# Floating fill between two plates: how the capacitance responds

**Student:** Floating Cu tiles of thickness $t$ = 100 nm cover an area fraction $f$ = 0.3, midway between plates $h$ = 300 nm apart in SiCOH. What happens to the capacitance if I double the density, the thickness or the spacing, or lower the permittivity? Must I solve for the field each time?

**Lecturer:** You can bound it instead. Model the Cu as an ideal conductor and the SiCOH as a uniform linear dielectric, $\varepsilon=k\varepsilon_0$, with an assumed $k$ = 2.7; our numbers belong to this model. The tiles form one periodic layer, have flat faces and vertical walls, and touch neither plate. Each is an equipotential with zero net charge. The plates are laterally infinite, and $C=Q/V$ refers to one cell of area $A$, with plate charge $Q$ and voltage $V$. Without fill, $C_0=\varepsilon A/h$. Integrals run over the dielectric in that cell.

By Dirichlet's principle, $CV^2$ is the minimum of $\int\varepsilon|\nabla\phi|^2\,d^3r$ among continuous periodic potentials that take the plate values and are constant on each tile, those constants being free. Try a potential that is flat throughout the tile layer and has slope $V/(h-t)$ above and below it. The integral is $\varepsilon AV^2/(h-t)$, so $C\le\varepsilon A/(h-t)$.

**Student:** That treats the layer as a solid sheet. Where do the openings come in?

**Lecturer:** In the lower bound. By Thomson's principle, $Q^2/C$ is the minimum of $\int|\mathbf D|^2/\varepsilon\,d^3r$ among periodic divergence-free fields carrying flux $Q$ between the plates and no net flux into any tile. Try a vertical $\mathbf D$ of magnitude $\varepsilon V_*/h$ in the open columns and $\varepsilon V_*/(h-t)$ in the columns containing a tile, with $V_*$ a constant. No flux crosses the column walls, and what enters one face of a tile leaves the other. Then $Q=GV_*$, where

$$G=\varepsilon A\left[\frac{1-f}{h}+\frac{f}{h-t}\right].$$

The integral is $GV_*^2=Q^2/G$, so $C\ge G$. Dividing both bounds by $C_0$ gives

$$L\equiv1+\frac{ft}{h-t}\;\le\;\frac{C}{C_0}\;\le\;\frac{h}{h-t}\equiv U.$$

Here $L$ = 1.15 and $U$ = 1.50. With $C_0/A$ = 7.97 nF/cm², $C/A$ lies between 9.16 and 12.0 nF/cm². If primes mark values after a change, dividing the new bounds by the old gives

$$\frac{C_0'}{C_0}\frac{L'}{U}\le\frac{C'}{C}\le\frac{C_0'}{C_0}\frac{U'}{L}.$$

**Student:** Doubling the density gives $L'$ = 1.30 and leaves $U$ unchanged. The intervals overlap, so they don't even fix the sign.

**Lecturer:** The minimum principle does. Widen the tiles at fixed period, so that each new tile contains the old one. Any potential admissible afterwards, continued as a constant through the added metal, was admissible before with the same integral. A minimum over a smaller set cannot be lower, so $C'\ge C$. The bounds then limit the size: $C'/C\le U/L$, a rise of at most 30.4 percent.

**Student:** Doubling the thickness about the midplane adds the same volume of metal. Shouldn't it have the same effect?

**Lecturer:** It has the same sign, because the new tiles again contain the old. But widening keeps the dielectric path $h-t$ through a tile column, whereas thickening here halves it, so expect a larger rise. Now $L'$ = 1.60 and $U'$ = 3. Since $L'$ exceeds the old $U$, the capacitance rises by at least 6.67 percent, and by at most 161 percent. The widened tiles cannot exceed $U$, so the thickened tiles give more capacitance for the same volume of metal.

How thick must the tiles be before they are sure to beat any widening? The plot shows the bounds on $C/C_0$ against tile thickness at $h$ = 300 nm, with the lower bound drawn for $f$ = 0.3 and for $f$ = 0.6; the upper bound is the same for both. At the original density, $L$ crosses the old $U$ = 1.50, which no widening can exceed, at a thickness of 187.5 nm, so doubling to 200 nm is just enough.

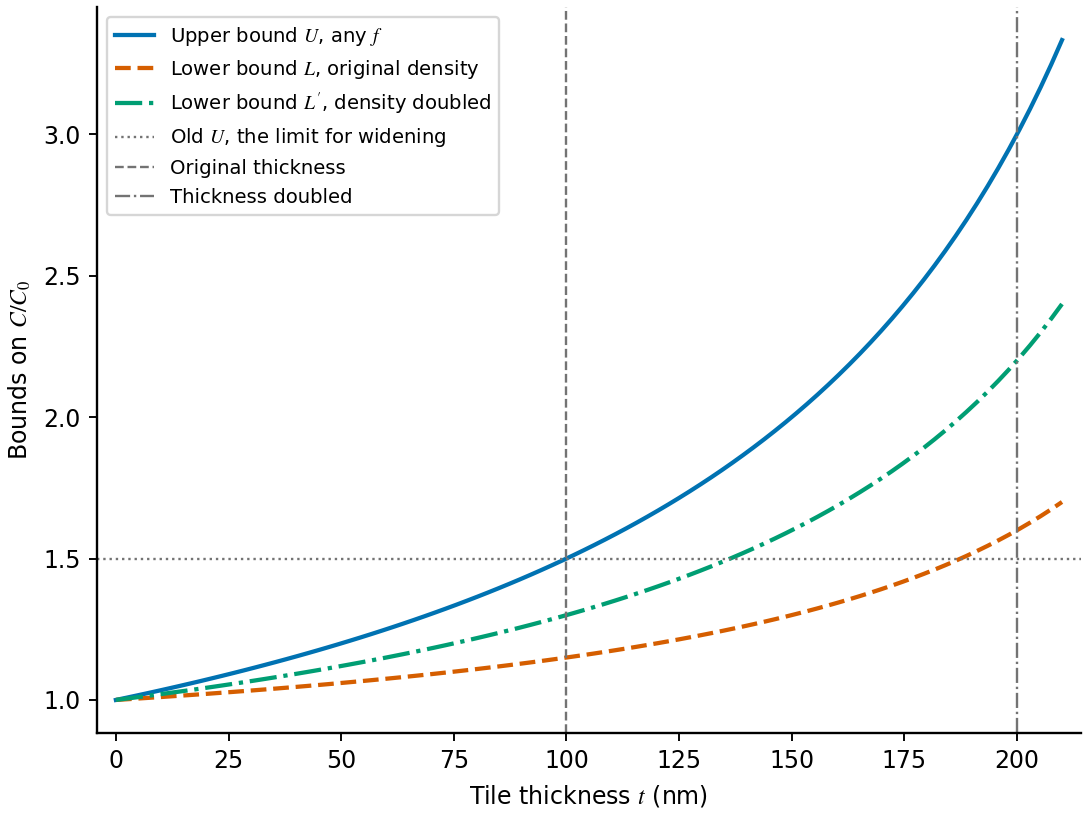

**Student:** And doubling the spacing? Doesn't that simply halve $C$?

**Lecturer:** It halves $C_0$, but the fill also occupies a smaller share of the gap, so expect a greater fall. Move the upper plate and leave the tiles in place. Then $L'$ = 1.06 and $U'$ = 1.20, which put $C'/C$ between 0.353 and 0.522.

**Student:** That interval still contains one half.

**Lecturer:** Then use a better trial potential. Take the old solution multiplied by $s$, followed by a linear ramp from $sV$ to $V$ across the added slab of thickness $h$. Dirichlet's principle gives

$$C'\le s^2C+(1-s)^2C_0.$$

The right side is smallest at $s=C_0/(C+C_0)$, where it equals $CC_0/(C+C_0)$. Hence

$$\frac{C'}{C}\le\frac{1}{1+C/C_0}\le\frac{1}{1+L}.$$

That is 0.465, so the capacitance falls to less than half.

**Student:** Lowering the permittivity remains. Won't the field rearrange around the tiles?

**Lecturer:** A uniform $\varepsilon$ multiplies the whole Dirichlet integral, so the minimising potential is unchanged and $C$ is proportional to $k$. Going to an assumed $k'$ = 2.4 lowers $C$ by 11.1 percent and leaves $C/C_0$ as it was. Keeping the tighter limit found in each case, the four responses are:

| Change | $L'$ | $U'$ | Lower limit on $C'/C$ | Upper limit on $C'/C$ |
|---|---|---|---|---|
| Density doubled | 1.30 | 1.50 | 1 | 1.30 |
| Thickness doubled | 1.60 | 3 | 1.07 | 2.61 |
| Spacing doubled | 1.06 | 1.20 | 0.353 | 0.465 |
| $k$ lowered to 2.4 | 1.15 | 1.50 | 0.889 | 0.889 |